## Neutral-group insertion of CaCl₂ and the Donnan limit

### Problem

The pore liquid of a model charged oxide film exchanges salt with a reservoir of CaCl₂ solution of concentration $c_s$ = 20 mol/m³ at $T$ = 300 K. In the model the salt is fully dissociated, the ions are classical point particles, the solvent is a structureless background and the reservoir is an ideal solution. The pore liquid is represented by a cubic cell of assumed edge $L$ = 6 nm that contains an assumed number $M$ = 40 of fixed charges $-e$, where $e>0$ is the elementary charge. The fixed charges occupy no volume, and every state of the cell is required to be electrically neutral.

**(a)** Derive the Monte Carlo acceptance probabilities for inserting and deleting a neutral group of $\nu_+$ cations and $\nu_-$ anions. Evaluate them for a trial insertion of one CaCl₂ unit into a state with $N_+$ = 21 calcium ions and $N_-$ = 2 chloride ions, given that the trial changes the potential energy by $\Delta U$ = −20 meV.

**(b)** For ideal ions in the cell ($U=0$), find the distribution of the number of chloride ions, its mean, and the fraction of moves accepted.

**(c)** For ideal ions, take the limit of a large cell at constant fixed-charge concentration $c_f$. Find the ion concentrations and the Donnan potential, and compare them with those for a 1:1 salt with the same anion concentration in the reservoir.

**(d)** Find how the mean chloride number of a finite cell differs from the Donnan value.

### Solution

#### (a) The acceptance rule

Write $\beta=1/k_\mathrm{B}T$ and $V=L^3$. Let a configuration $X$ consist of two unordered sets of positions, one for the cations and one for the anions. The grand canonical density for labelled ions contains the factor $1/(N_+!\,N_-!)$, and each $X$ corresponds to $N_+!\,N_-!$ labellings. The density of neutral configurations is therefore

$$
p(X)\propto z_+^{N_+}z_-^{N_-}\exp[-\beta U(X)],\qquad z_i=\frac{\exp(\beta\mu_i)}{\Lambda_i^3}, \tag{1}
$$

and charged configurations have zero weight. Here $\mu_i$ is the chemical potential of species $i$ and $\Lambda_i$ is its thermal wavelength, so the activity $z_i$ has the dimension of a number density.

Insertions and deletions are attempted with equal probability. An insertion places $\nu=\nu_++\nu_-$ ions independently and uniformly in the cell, taking $X$ to $X'$. The same $X'$ results from $\nu_+!\,\nu_-!$ orderings of the new positions. The reverse deletion picks $\nu_+$ of the $N_++\nu_+$ cations and $\nu_-$ of the $N_-+\nu_-$ anions at random, regardless of where they are or when they were inserted. The proposal density for the insertion and the proposal probability for the deletion are

$$
g_\mathrm{ins}=\frac{\nu_+!\,\nu_-!}{V^{\nu}},\qquad
g_\mathrm{del}=\left[\binom{N_++\nu_+}{\nu_+}\binom{N_-+\nu_-}{\nu_-}\right]^{-1}.
$$

Detailed balance requires the acceptance probabilities to obey $p(X)\,g_\mathrm{ins}\,a_\mathrm{ins}=p(X')\,g_\mathrm{del}\,a_\mathrm{del}$. This is satisfied by $a_\mathrm{ins}=\min(1,R)$ and $a_\mathrm{del}=\min(1,1/R)$ with $R=p(X')g_\mathrm{del}/[p(X)g_\mathrm{ins}]$. The factors $\nu_\pm!$ cancel against those in the binomial coefficients, leaving

$$
a_\mathrm{ins}=\min\left[1,\;z_+^{\nu_+}z_-^{\nu_-}V^{\nu}\,
\frac{N_+!\,N_-!}{(N_++\nu_+)!\,(N_-+\nu_-)!}\,\exp(-\beta\Delta U)\right]. \tag{2}
$$

For CaCl₂, $\nu_+=1$ and $\nu_-=2$. With the dimensionless parameter $K=z_+z_-^2V^3$, the two rules read

$$
\begin{aligned}
a_\mathrm{ins}&=\min\left[1,\;\frac{K\exp(-\beta\Delta U)}{(N_++1)(N_-+1)(N_-+2)}\right],\\
a_\mathrm{del}&=\min\left[1,\;\frac{N_+N_-(N_--1)}{K}\exp(-\beta\Delta U)\right].
\end{aligned} \tag{3}
$$

In each line $N_\pm$ are the numbers before the move and $\Delta U$ is the final minus the initial energy. A deletion attempted with too few ions is rejected and counts as a trial. The activities enter through the single product $z_+z_-^2$. A uniform electrostatic potential $\psi$ in the cell adds $(2e-e-e)\psi=0$ to $\Delta U$, so the potential of the cell relative to the reservoir is not needed as an input.

In an ideal solution the activity of each species equals its number density. With $\rho_s=N_\mathrm{A}c_s$ = 0.01204 nm⁻³, the reservoir thus has $z_+=\rho_s$ and $z_-=2\rho_s$. The cell volume is $V$ = 216 nm³, which gives

$$
\rho_sV=2.602,\qquad K=4(\rho_sV)^3=70.43.
$$

For the stated trial, $(N_++1)(N_-+1)(N_-+2)$ = 264. Since $k_\mathrm{B}T$ = 25.85 meV, the Boltzmann factor is $\exp(-\beta\Delta U)$ = 2.17. The insertion is accepted with probability

$$
a_\mathrm{ins}=0.578.
$$

The reverse deletion has the ratio $1/R$ = 1.73 and is accepted with probability 1.

#### (b) Ideal ions in the finite cell

Neutrality requires $2N_+-N_-=M$. Since $M$ is even, $m=M/2$ is an integer. The allowed states are then

$$
N_+=m+k,\qquad N_-=2k,\qquad k=0,1,2,\dots,
$$

where $k$ counts the salt units present in addition to the $m$ = 20 calcium ions that compensate the fixed charge. The moves change $k$ by one and connect all these states.

For $U=0$, integrating (1) over the unordered positions gives the factor $V^{N_+}V^{N_-}/(N_+!\,N_-!)$. The factor $(z_+V)^m$ is common to all states and drops out on normalisation. The probability of state $k$ is

$$
P_k=\frac{w_k}{\Xi},\qquad w_k=\frac{K^k}{(m+k)!\,(2k)!},\qquad \Xi=\sum_{k=0}^{\infty}w_k. \tag{4}
$$

Successive probabilities are in the ratio

$$
R_k=\frac{P_{k+1}}{P_k}=\frac{K}{(m+k+1)(2k+1)(2k+2)}, \tag{5}
$$

which is the insertion ratio in (3) at $\Delta U=0$. Applying (5) repeatedly and normalising gives the following values for the first five states.

| $k$ | $N_-$ | $R_k$ | $P_k$ |
|---|---|---|---|
| 0 | 0 | 1.68 | 0.3152 |
| 1 | 2 | 0.267 | 0.5286 |
| 2 | 4 | 0.102 | 0.1410 |
| 3 | 6 | 0.0524 | 0.0144 |
| 4 | 8 | 0.0313 | 0.0008 |

The mean chloride number is $\langle N_-\rangle=\sum_k 2kP_k$ = 1.714. It corresponds to a concentration $\langle N_-\rangle/(N_\mathrm{A}V)$ = 13.18 mol/m³.

The fraction of insertions accepted is $\sum_kP_k\min(1,R_k)=\sum_k\min(P_k,P_{k+1})$. Because $R_k$ decreases with $k$, the distribution rises to a maximum at some $k^*$ and then falls. The terms with $k<k^*$ contribute $P_k$ and those with $k\ge k^*$ contribute $P_{k+1}$, so every probability except the largest appears once:

$$
\langle a_\mathrm{ins}\rangle=1-P_{k^*}.
$$

By detailed balance the same fraction of deletions is accepted. Here $R_0>1>R_1$, so $k^*=1$ and the accepted fraction is 0.471.

#### (c) The Donnan limit

Let $V\to\infty$ at constant $c_s$ and constant $c_f=M/(N_\mathrm{A}V)$, which for the given cell is 307.5 mol/m³. The ion numbers near the maximum of $P_k$ grow in proportion to $V$, and (5) tends to $K/(N_+N_-^2)$. The maximum lies where this ratio equals 1. With $N_+=(N_-+M)/2$, the chloride number $N_0$ at the maximum obeys

$$
\frac{N_0^2(N_0+M)}{2}=K. \tag{6}
$$

Since $\ln R_k$ is the slope of $\ln P_k$, the curvature of $\ln P_k$ is $d\ln R_k/dk=-(1/N_++4/N_-)$. The peak is therefore a Gaussian in which $k$ has the variance $(1/N_++4/N_-)^{-1}$. To leading order in $V$, the variance of $N_-=2k$ is four times this:

$$
\sigma^2=\frac{2N_0(N_0+M)}{3N_0+2M}. \tag{7}
$$

The relative width $\sigma/N_0$ vanishes as $V^{-1/2}$, so the mean concentrations $c_\pm$ converge to their values at the maximum. Dividing the ion numbers by $N_\mathrm{A}V$ gives the Donnan conditions

$$
c_+c_-^2=4c_s^3,\qquad 2c_+-c_-=c_f. \tag{8}
$$

Define $y=c_-/2c_s$, the ratio of the chloride concentration in the cell to that in the reservoir, and $\phi=c_f/2c_s$. Eliminating $c_+$ from (8) gives

$$
y^2(y+\phi)=1. \tag{9}
$$

The left side increases monotonically from zero for $y>0$ and exceeds 1 at $y=1$. There is thus one positive root, and it lies below 1: chloride, the co-ion, is partly excluded from the cell.

To solve (9), put $u=1/y$, so that $u^3-\phi u=1$. The substitution $u=2\sqrt{\phi/3}\,\cos\theta$ and the identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ turn this into $2(\phi/3)^{3/2}\cos3\theta=1$. For $(\phi/3)^3\ge1/4$ the positive root is

$$
\frac1y=2\sqrt{\frac{\phi}{3}}\,\cos\left\{\frac13\arccos\left[\frac12\left(\frac{3}{\phi}\right)^{3/2}\right]\right\}.
$$

The data give $\phi$ = 7.688, which meets this condition, and $y$ = 0.3527. Hence

$$
c_-=2c_sy=14.11\ \mathrm{mol/m^3},\qquad
c_+=\frac{c_s}{y^2}=160.8\ \mathrm{mol/m^3}.
$$

The Donnan potential $\psi_D$ is the potential of the cell relative to the reservoir that produces these concentrations through the Boltzmann factors of the individual ions, $c_-=2c_s\exp(\beta e\psi_D)$ and $c_+=c_s\exp(-2\beta e\psi_D)$. Both relations are met by

$$
\psi_D=\frac{k_\mathrm{B}T}{e}\ln y=−26.9\ \mathrm{mV}.
$$

For a 1:1 salt of reservoir concentration $c_s'$, set $\nu_+=\nu_-=1$ in (2). The insertion ratio for large ion numbers is $(N_\mathrm{A}c_s'V)^2/(N_+N_-)$, and equating it to 1 gives $c_+c_-=c_s'^2$. Neutrality now reads $c_+=c_-+c_f$, and the positive root of the resulting quadratic is

$$
c_-=\sqrt{\frac{c_f^2}{4}+c_s'^2}-\frac{c_f}{2}. \tag{10}
$$

At the same reservoir anion concentration, $c_s'=2c_s$ = 40 mol/m³, this gives $c_-$ = 5.12 mol/m³ and $\psi_D=(k_\mathrm{B}T/e)\ln(c_-/c_s')$ = −53.2 mV.

The cell therefore takes up 2.76 times as much anion from CaCl₂ as from the 1:1 salt. The Boltzmann factor of a divalent cation contains twice the potential, so a potential of smaller magnitude suffices to compensate the fixed charge, and the anions are repelled less. In reduced form, the ratio $y'=c_-/c_s'$ for the 1:1 salt obeys $y'(y'+\phi)=1$. For $\phi\to\infty$ it falls as $\phi^{-1}$, whereas (9) gives $y\sim\phi^{-1/2}$.

#### (d) The finite-size difference

For the given cell the Donnan value is $N_0=N_\mathrm{A}c_-V$ = 1.835. The mean found in (b) is lower by 6.6 %. This difference is a property of the distribution (4), so it remains however long the simulation is run.

Its limit for large cells follows from a sum rule. Equation (5) can be written $(m+k)(2k)(2k-1)P_k=KP_{k-1}$. Summing over $k\ge1$ gives, for a cell of any size,

$$
\langle N_+N_-(N_--1)\rangle=K. \tag{11}
$$

With $f(N)=(N+M)N(N-1)$, this says that $\langle f(N_-)\rangle/2=K$. Since $f$ is a cubic, its Taylor expansion about the mean $\bar N=\langle N_-\rangle$ ends at the third order. Using (6) for $K$,

$$
f(\bar N)+(3\bar N+M-1)\,\sigma^2+\kappa_3=N_0^2(N_0+M),
$$

where $\sigma^2$ and $\kappa_3$ are the second and third cumulants of $N_-$.

The cumulants of $k$ are the derivatives of $\ln\Xi$ with respect to $\ln K$. By Stirling's formula, the $K$-dependent part of $\ln\Xi$ is at leading order $V$ times a function of the concentrations, so $\sigma^2$ and $\kappa_3$ are both of order $V$. Put $\bar N=N_0+\delta$. The terms of order $V^3$ cancel, and those of order $V^2$ give

$$
N_0(3N_0+2M)\,\delta-N_0(N_0+M)+(3N_0+M)\,\sigma^2=0.
$$

Inserting (7) yields the large-cell limit of $\delta$:

$$
\delta_\infty=-\frac{3N_0(N_0+M)}{(3N_0+2M)^2}=-\frac{3y(y+\phi)}{(3y+2\phi)^2}=−0.0315. \tag{12}
$$

This number is independent of $V$, so the error in the concentration, $\delta_\infty/(N_\mathrm{A}V)$, decays as $1/V$.

The table lists the results of summing (4) for cells of $s$ times the given volume. At constant concentrations $M$ and $N_0$ scale as $s$, and $K$ scales as $s^3$.

| $s$ | $M$ | $N_0$ | $\bar N$ | $\bar N-N_0$ | Mean chloride concentration (mol/m³) |
|---|---|---|---|---|---|
| 1/4 | 10 | 0.459 | 0.172 | -0.2865 | 5.30 |
| 1 | 40 | 1.835 | 1.714 | -0.1211 | 13.18 |
| 2 | 80 | 3.670 | 3.634 | -0.0355 | 13.97 |
| 8 | 320 | 14.680 | 14.648 | -0.0314 | 14.08 |
| 27 | 1080 | 49.544 | 49.513 | -0.0315 | 14.10 |

The differences approach (12) as the cell grows. In the given cell the difference is 3.8 times $\delta_\infty$.

A second contribution, which (12) does not contain, is isolated by letting $M\to\infty$ at constant $x=\sqrt{K/m}$. In this limit (6) gives $N_0\to x$, and $\delta_\infty\to0$. Also $(m+k)!/m!$ approaches $m^k$ in ratio, so that $w_k\propto x^{2k}/(2k)!$ and $\Xi\propto\cosh x$. The mean becomes

$$
\bar N=x\frac{d}{dx}\ln\cosh x=x\tanh x. \tag{13}
$$

If the weights $x^{N}/N!$ were summed over all $N$, their mean would be $x$. The factor $\tanh x$ thus comes from the restriction of $N_-$ to even values, which neutrality imposes when the counterion is divalent. The given cell has $x$ = 1.88 and $\tanh x$ = 0.954.

Within the limit (13), the mean lies within one per cent of the Donnan value when $N_0$ exceeds 2.65. For $x\ll1$ it is $\bar N\simeq x^2\propto c_s^3$, whereas $N_0\propto c_s^{3/2}$, so a cell that is seldom occupied by a chloride pair gives a different power of the reservoir concentration from the Donnan limit.

The mean chloride number $\bar N$ from (4) is plotted against $c_s$ on logarithmic axes for the cell with $L$ = 6 nm and $M$ = 40, together with the Donnan value $N_0$ and the limit (13). It rises as $c_s^3$ in dilute solution, far below $N_0$, and joins the Donnan curve once the cell holds about one chloride pair on average, near the given $c_s$ = 20 mol/m³. The limit (13) follows this crossover closely but lies too high at the largest concentrations, where $N_0$ is no longer small compared with $M$.

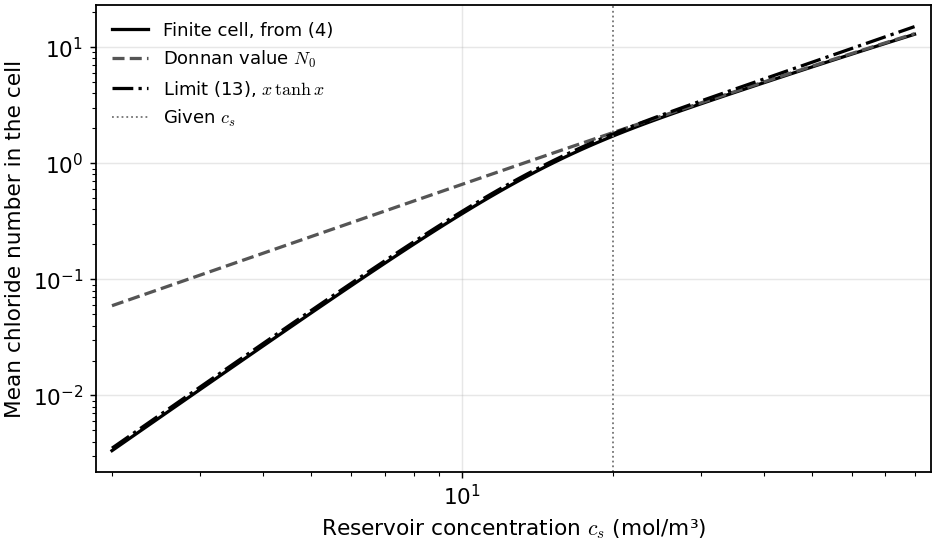

Equations (2) and (3) rest on classical statistics, uniform placement, random selection for deletion and equal attempt probabilities, and they hold for any potential energy $U$. The CaCl₂ results of parts (b) to (d) require in addition $U=0$, an ideal reservoir and an even number $M>0$ of fixed negative charges.